# Recalescence with two parcels

I want the smallest droplet that returns to its melting point $T_m$ after freezing without heat loss. Two parcels are enough.

**Model.** I take a pure metal droplet at constant pressure, thermally isolated, with surface enthalpy left out. It starts as liquid at $T_m-\Delta T$, with $\Delta T=$ 250 K. Solid and liquid have the same constant heat capacity per mass, assumed to be $c=$ 500 J/(kg K). The latent heat per mass is assumed to be $L=$ 2 × 10⁵ J/kg. Equal heat capacities make $L$ independent of temperature. I measure temperature as $\theta=T-T_m$.

A mass fraction $x$, with $0<x<1$, freezes at once as parcel 1. Parcel 2 stays liquid. I hold these phases fixed while the parcels exchange heat, and release them at the end.

**Solution.** Parcel 1 keeps its own latent heat at first, so

$$\theta_1(0)=\frac{L}{c}-\Delta T,\qquad \theta_2(0)=-\Delta T .$$

With a constant thermal conductance $G>0$ between the parcels, per total droplet mass,

$$xc\,\dot\theta_1=-G(\theta_1-\theta_2),\qquad (1-x)c\,\dot\theta_2=G(\theta_1-\theta_2).$$

Adding the equations shows that $\bar\theta=x\theta_1+(1-x)\theta_2$ is conserved. Dividing each by its heat capacity and subtracting shows that $\theta_1-\theta_2$ decays exponentially. Hence

$$\theta_1=\bar\theta+(1-x)\frac{L}{c}e^{-t/\tau},\qquad \theta_2=\bar\theta-x\frac{L}{c}e^{-t/\tau},$$

$$\bar\theta=-\Delta T+\frac{xL}{c},\qquad \tau=\frac{c\,x(1-x)}{G}.$$

Both parcels end at $\bar\theta$.

**Which $x$ survives?** Now I release the phases. If $\bar\theta<0$, the remaining liquid is undercooled and more of it freezes. If $\bar\theta>0$, solid melts. Coexistence at equilibrium requires $\bar\theta=0$, so

$$\boxed{f=\frac{c\,\Delta T}{L}},\qquad 0<\Delta T<\frac{L}{c}.$$

The upper bound keeps $f<1$, so that liquid remains.

**Numbers.** The bound $L/c$ is 400 K, above the chosen undercooling, and $f=$ 0.625. Trial fractions give:

| Frozen fraction $x$ | Common final $\theta$ (K) | After release |
|---|---:|---|
| 1/4 | −150 | freezes further |
| 1/2 | −50 | freezes further |
| 0.625 | 0 | equilibrium |
| 3/4 | 50 | partly melts |

For $x=f$, parcel 1 starts 150 K above $T_m$ and parcel 2 starts 250 K below it. At $t=\tau$ these offsets have fallen to 55.2 K and 92.0 K. These are results for the assumed $c$ and $L$.

The plot below shows both parcel temperatures for $x=f$ and $x=1/4$ while the phases are held fixed, with $\Delta T=$ 250 K and $L/c=$ 400 K, and with time in units of each pair's own $\tau$. Both pairs start from the same two temperatures, but only the pair with $x=f$ meets at $T_m$; the pair with $x=1/4$ approaches a common temperature 150 K below it.

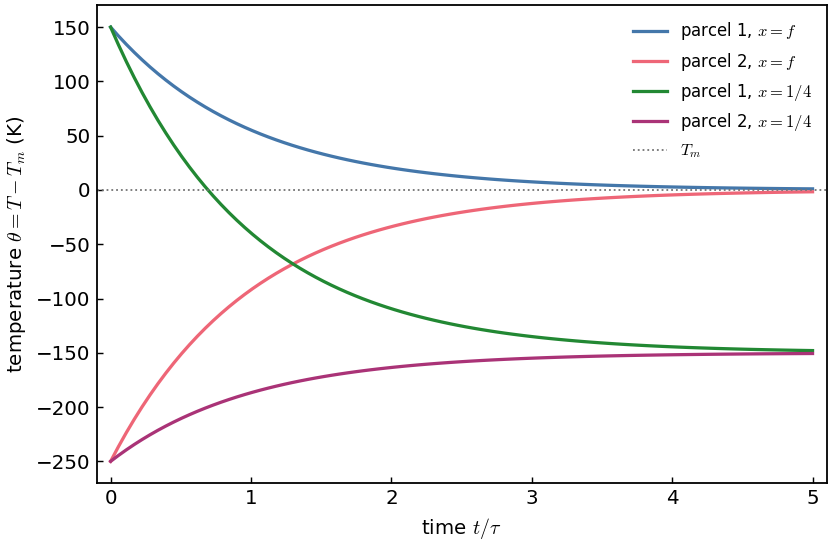

**Comparison with the general balance.** I now drop the parcels and the equal heat capacities. Let $h_l$ and $h_s$ be the liquid and solid enthalpies per mass. An isolated droplet at constant pressure that ends in coexistence at $T_m$ obeys

$$h_l(T_m-\Delta T)=(1-f)h_l(T_m)+f h_s(T_m).$$

With $L(T_m)=h_l(T_m)-h_s(T_m)$, this gives

$$f=\frac{1}{L(T_m)}\int_{T_m-\Delta T}^{T_m}c_l(T)\,dT .$$

For constant $c_l=c$ this is the two-parcel result. The solid's heat capacity $c_s$ has dropped out. For constant but unequal $c_s$ and $c_l$ I can see why in the parcels: freezing at $T_m-\Delta T$ releases $L(T_m)-(c_l-c_s)\Delta T$ per mass, and warming both parcels to $T_m$ then requires

$$x\left[L(T_m)-(c_l-c_s)\Delta T\right]=x c_s\Delta T+(1-x)c_l\Delta T .$$

The terms in $c_s$ cancel, as do those in $x c_l$, leaving $xL(T_m)=c_l\Delta T$.